# The inverse-square chord tail of a thin film

**Student:** A particle that crosses a film of thickness $t$ along the normal travels a distance $t$ inside it. A tilted one travels farther and frees more charge. How likely is a long path?

**Lecturer:** The answer follows from four premises.

1. The particles move on straight lines and do not stop in the film. They arrive independently, as a Poisson process.
2. The incident flux is uniform and isotropic. With scalar flux $\Phi$, the rate of particles in a solid angle $d\Omega$ through an area $dA_\perp$ perpendicular to their direction is $(\Phi/4\pi)\,dA_\perp\,d\Omega$.
3. The film lies between two parallel planes a distance $t$ apart. We first take it unbounded sideways, and later make it a disc of radius $R$.
4. A particle deposits a constant energy $\varepsilon$ per unit length on its line. Each amount $w$ of that energy makes one electron–hole pair, without fluctuation. All pairs made in the film are collected, and none from outside it.

The length $\ell$ of the path inside the film is the *chord*. With $q$ the elementary charge, the collected charge is

$$Q=\lambda\ell,\qquad \lambda=\frac{q\varepsilon}{w}. \tag{1}$$

I write $P(s)$ for the probability that $\ell>s$. Probabilities and averages $\langle\cdots\rangle$ refer to the particles that enter the film, each counted once.

## The tail

**Student:** Let $\theta$ be the angle between the track and the inward normal, and $\mu=\cos\theta$. Then $\ell=t/\mu$. Isotropy makes $\mu$ uniform between 0 and 1, so I get $P(s)=t/s$.

**Lecturer:** Your chord is right, but a uniform $\mu$ describes the directions in the surrounding flux, and we are counting entries. A patch of surface of area $A$ presents the area $A\mu$ to a tilted beam. Integration over the azimuth gives $d\Omega=2\pi\,d\mu$, so the entry rate through the patch is

$$d\Gamma=\frac{\Phi}{4\pi}\,A\mu\,2\pi\,d\mu=\frac{\Phi A}{2}\,\mu\,d\mu .$$

The integral from 0 to 1 is $\Phi A/4$. Dividing by it gives the density of $\mu$ among entering particles, the same for either face:

$$p(\mu)=2\mu,\qquad 0<\mu\le 1. \tag{2}$$

A chord exceeds $s$ when $\mu<t/s$. Therefore

$$P(s)=\int_0^{t/s}2\mu\,d\mu=\left(\frac ts\right)^2,\qquad s\ge t. \tag{3}$$

For $s<t$ we have $P=1$, since $t/\mu\ge t$. One factor $t/s$ in (3) is the fraction of directions that you found. The second comes from the small area that the film presents to those directions.

## The moments

**Student:** The chord grows without bound at grazing incidence. Why should it have a finite mean?

**Lecturer:** Because its density falls fast enough. Differentiating (3) gives

$$f(s)=-\frac{dP}{ds}=\frac{2t^2}{s^3},\qquad s>t,$$

and so

$$\langle\ell\rangle=\int_t^\infty s\,\frac{2t^2}{s^3}\,ds=2t. \tag{4}$$

Chords longer than a length $L\ge t$ contribute $2t^2/L$ to this mean, which vanishes as $L$ grows. The second moment behaves differently. The chords up to $L$ contribute

$$\int_t^L s^2\,\frac{2t^2}{s^3}\,ds=2t^2\ln\frac Lt. \tag{5}$$

Each doubling of $L$ adds the same amount, $2t^2\ln 2$, so the second moment diverges logarithmically.

**Student:** A detector collects charge. Why should it be affected by a second moment of lengths?

**Lecturer:** Add up the charge from the $n$ particles that enter during a fixed time. The number $n$ is Poisson distributed, with mean and variance both equal to some $N$. At fixed $n$, the sum has mean $n\langle Q\rangle$ and variance $n\operatorname{Var}Q$. When these are finite, the law of total variance gives

$$\operatorname{Var}Q_{\rm tot}=N\operatorname{Var}Q+N\langle Q\rangle^2=N\lambda^2\langle\ell^2\rangle. \tag{6}$$

The second moment thus sets the noise of the collected charge.

## A film with an edge

**Student:** Then I would put $L$ equal to the width of the film in (5) and stop.

**Lecturer:** That would be a guess, because an edge shortens chords and also admits particles through the rim. We can compute both effects. Take a convex body of volume $V$ and surface area $\Sigma$. Because the flux is uniform and isotropic, directed lines carry the weight $dA_\perp\,d\Omega$. A surface element $d\Sigma$ admits the weight $d\Sigma\int_0^1 2\pi\mu\,d\mu=\pi\,d\Sigma$. A line that passes through a convex body enters it once, so the total weight is $\pi\Sigma$ and the total entry rate is $\Gamma=\Phi\Sigma/4$.

For one direction, the parallel chords fill the body, so $\int\ell\,dA_\perp=V$. Integration over directions gives $\pi\Sigma\langle\ell\rangle=4\pi V$. From now on let $A=\pi R^2$ be the area of a face of the disc. Then $V=At$ and $\Sigma=2\pi R^2(1+t/R)$, and

$$\langle\ell\rangle=\frac{4}{\Sigma}\,V=\frac{2t}{1+t/R}. \tag{7}$$

This tends to (4) as $R\to\infty$.

**Student:** That argument gives the mean without the distribution. How do you get the tail and the second moment?

**Lecturer:** Shift a copy of the body by a vector $\mathbf r=r\mathbf n$, with $\mathbf n$ a unit vector, and call the overlap volume $C(\mathbf r)$. On each line parallel to $\mathbf n$, a chord overlaps its shifted copy over the length $\ell-r$ if that is positive. Hence

$$C(r\mathbf n)=\int\max(\ell-r,0)\,dA_\perp .$$

It follows that $-\partial C/\partial r$ is the perpendicular area of the lines with $\ell>r$, and that $\int_0^\infty C\,dr=\tfrac12\int\ell^2\,dA_\perp$. Integrate both statements over directions, divide by $\pi\Sigma$, and use $d^3r=r^2\,dr\,d\Omega$ in the second:

$$P(s)=-\frac{1}{\pi\Sigma}\int\frac{\partial C(s\mathbf n)}{\partial s}\,d\Omega,\qquad \langle\ell^2\rangle=\frac{2}{\pi\Sigma}\int\frac{C(\mathbf r)}{r^2}\,d^3r. \tag{8}$$

For the disc, split the shift into a length $\rho$ in the plane and a component $z$ along the normal. Two circles of radius $R$ with centres $\rho=2Rx$ apart overlap in two segments. Each segment is a sector of area $R^2\arccos x$ less a triangle of area $R^2x\sqrt{1-x^2}$. The common height is $t-|z|$. Thus

$$C=A\,g\!\left(\frac{\rho}{2R}\right)(t-|z|),\qquad g(x)=\frac2\pi\left(\arccos x-x\sqrt{1-x^2}\right), \tag{9}$$

for $\rho\le2R$ and $|z|\le t$, and $C=0$ otherwise. We shall need $g(0)=1$, $g(1)=0$ and

$$g'(x)=-\frac4\pi\sqrt{1-x^2}.$$

**Student:** Does the inverse square survive in this geometry?

**Lecturer:** Take $t\le s\le 2R$, and let $\mu$ be the absolute cosine of the angle between $\mathbf n$ and the axis of the disc. Then $|z|=s\mu$, and the argument of $g$ is $x_\mu=s\sqrt{1-\mu^2}/2R$. The overlap vanishes for $\mu>t/s$, and the two hemispheres together give $d\Omega=4\pi\,d\mu$. Differentiating (9) in the first formula of (8), with $4\pi R^2/\Sigma=2/(1+t/R)$, gives

$$P(s)=\frac{2}{1+t/R}\int_0^{t/s}\left[\mu\,g(x_\mu)-\left(\frac ts-\mu\right)x_\mu\,g'(x_\mu)\right]d\mu. \tag{10}$$

If $R\to\infty$ at fixed $s$ and $t$, then $x_\mu\to0$, the bracket tends to $\mu$, and we recover (3).

To see the cutoff, let $t/R\to0$ at fixed $x=s/2R$ instead. The range of $\mu$ shrinks to zero, so $x_\mu\to x$. The weights $\mu$ and $t/s-\mu$ each integrate to $\tfrac12(t/s)^2$. Therefore

$$\frac{P(s)}{(t/s)^2}\to h(x)=g(x)-x\,g'(x)=\frac2\pi\left(\arccos x+x\sqrt{1-x^2}\right). \tag{11}$$

Since $h'(x)=-4x^2/(\pi\sqrt{1-x^2})$, the factor $h$ falls monotonically from 1 at $x=0$ to 0 at $x=1$. For a chord as long as the radius it is still 0.942. The tail ends altogether at the longest chord of the disc, $\sqrt{4R^2+t^2}$.

## The cutoff of the second moment

**Student:** Bounded chords have a finite second moment. But is it still a logarithm, and with which constant?

**Lecturer:** Put (9) into the second formula of (8), with $d^3r=2\pi\rho\,d\rho\,dz$:

$$\langle\ell^2\rangle=\frac{2}{1+t/R}\int_0^{2R}g\!\left(\frac{\rho}{2R}\right)\rho K(\rho)\,d\rho, \tag{12}$$

where

$$K(\rho)=2\int_0^t\frac{t-z}{\rho^2+z^2}\,dz=\frac{2t}{\rho}\arctan\frac t\rho-\ln\left(1+\frac{t^2}{\rho^2}\right).$$

Now write $g=1+(g-1)$. In the part with 1, integrate over $\rho$ first:

$$\int_0^{2R}\rho K\,d\rho=\int_0^t(t-z)\ln\left(1+\frac{4R^2}{z^2}\right)dz .$$

The logarithm equals $2\ln(2R/z)+\ln(1+z^2/4R^2)$. Because $\ln(1+y)\le y$, the second term contributes a positive amount $\delta\le t^4/48R^2$. In the first term substitute $z=tu$ and use $\int_0^1(1-u)\ln u\,du=-3/4$. This gives

$$\int_0^{2R}\rho K\,d\rho=t^2\left[\ln\frac{2R}{t}+\frac32\right]+\delta. \tag{13}$$

With $\rho=2Rx$, the part with $g-1$ is

$$t^2\int_0^1\frac{g(x)-1}{x}\,\frac{K\rho^2}{t^2}\,dx .$$

The integral defining $K$ shows that $K\rho^2/t^2$ lies between 0 and 1, and that it tends to 1 at fixed $x>0$ as $t/R\to0$.

**Student:** It does not tend to 1 where $\rho$ is comparable with $t$. May you take the limit inside the integral?

**Lecturer:** Yes. Since $|g'|\le4/\pi$, we have $|g-1|/x\le4/\pi$. The integrand is bounded on a finite interval, so the dominated convergence theorem applies. Integrate the limit by parts, noting that $(g-1)\ln x$ vanishes at both ends, and then set $x=\sin\varphi$:

$$\int_0^1\frac{g-1}{x}\,dx=\frac4\pi\int_0^1\sqrt{1-x^2}\,\ln x\,dx=\frac2\pi\int_0^{\pi/2}(1+\cos2\varphi)\ln\sin\varphi\,d\varphi .$$

Euler's integral is $\int_0^{\pi/2}\ln\sin\varphi\,d\varphi=-(\pi/2)\ln2$. Integration by parts turns the term with $\cos2\varphi$ into $-\int_0^{\pi/2}\cos^2\varphi\,d\varphi=-\pi/4$. Hence

$$\int_0^1\frac{g-1}{x}\,dx=-\ln2-\frac12. \tag{14}$$

Add $t^2$ times (14) to (13) and insert the sum in (12). The terms in $\ln 2$ cancel. The factor $1/(1+t/R)$ changes $\langle\ell^2\rangle/t^2$ by an amount of order $(t/R)\ln(R/t)$, which tends to zero. The result is

$$\langle\ell^2\rangle=2t^2\left[\ln\frac Rt+1+o(1)\right], \tag{15}$$

where $o(1)$ vanishes as $t/R\to0$. As the disc widens, the mean chord approaches $2t$ while the second moment keeps growing with the logarithm of the radius.

**Student:** Matching (15) to (5) requires $L=eR$, with $e$ the base of natural logarithms. That is longer than any chord of a thin disc. Isn't that a contradiction?

**Lecturer:** No, $L$ is a matching length: (5) discards the long chords, whereas an edge shortens them and also admits particles through the rim. The value of $L$ depends on how we cut off the tail. In the unbounded film, replace each chord longer than $L$ by $L$ instead of discarding it. This adds $L^2P(L)=t^2$ to (5). Matching to (15) then gives $L=\sqrt e\,R$, which is less than the diameter.

## A germanium-on-insulator photodetector film

**Student:** Then how far can I trust the inverse square for the charge pulses in a detector of finite size?

**Lecturer:** Take a model germanium-on-insulator detector under the four premises. It is a disc of thickness 0.5 µm and radius 25 µm, in a scalar flux of 10⁶ cm⁻² s⁻¹. Assume an energy deposition $\varepsilon$ of 300 keV/µm and a pair energy $w$ of 3 eV. The latter exceeds the compiled germanium band gap of 0.66 eV (Wing 2021), as energy conservation requires. The charges below rest on these two assumed parameters and belong to the model.

By (1), $\lambda$ is 16.0 fC/µm, so crossing the film along the normal gives 8.01 fC. The mean chord (7) is 0.980 µm, against $2t$ = 1 µm for the unbounded film. The mean charge is 15.7 fC, and the entry rate $\Gamma$ is 10.0 s⁻¹.

A pulse exceeds a threshold $Q_c$ when its chord exceeds $s=Q_c/\lambda$. In the unbounded film this has probability $(\lambda t/Q_c)^2$ for $Q_c\ge\lambda t$. For two thresholds with $t<s<2R$, the formulas give:

| Quantity | Lower threshold | Higher threshold |
|---|---|---|
| $Q_c$ (fC) | 100 | 600 |
| $s$ (µm) | 6.24 | 37.4 |
| $P$ of the unbounded film, (3) | 0.00642 | 1.78 × 10⁻⁴ |
| $P$ in the thin-disc limit, (11) | 0.00641 | 1.39 × 10⁻⁴ |
| $P$ of the disc, (10) | 0.00629 | 1.36 × 10⁻⁴ |
| Pulse rate $\Gamma P$ of the disc (s⁻¹) | 0.0630 | 0.00136 |

The inverse square lies above the disc's value by 2.1 percent at the lower threshold. It lies above it by 31 percent at the higher one, where the required chord exceeds the radius.

The tail of the disc stays close to the inverse square for chords shorter than the radius, then drops ever more steeply as $s$ approaches the diameter of 50 µm. The plot shows $P(s)$ divided by $(t/s)^2$ for $t$ = 0.5 µm and $R$ = 25 µm, so the unbounded film is the horizontal line at 1. The thin-disc limit $h(s/2R)$ follows the full result (10) closely, and the small gap between them comes mainly from the factor $1/(1+t/R)$.

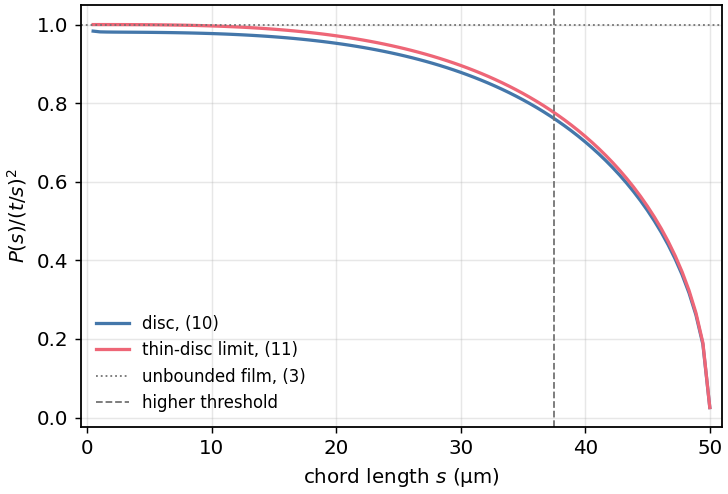

The second moment from the integral (12) is 2.41 µm², and the logarithmic form (15) gives 2.46 µm². By (6), the standard deviation of the accumulated charge is therefore 1.58 times what it would be if every particle crossed the film along a chord of the mean length.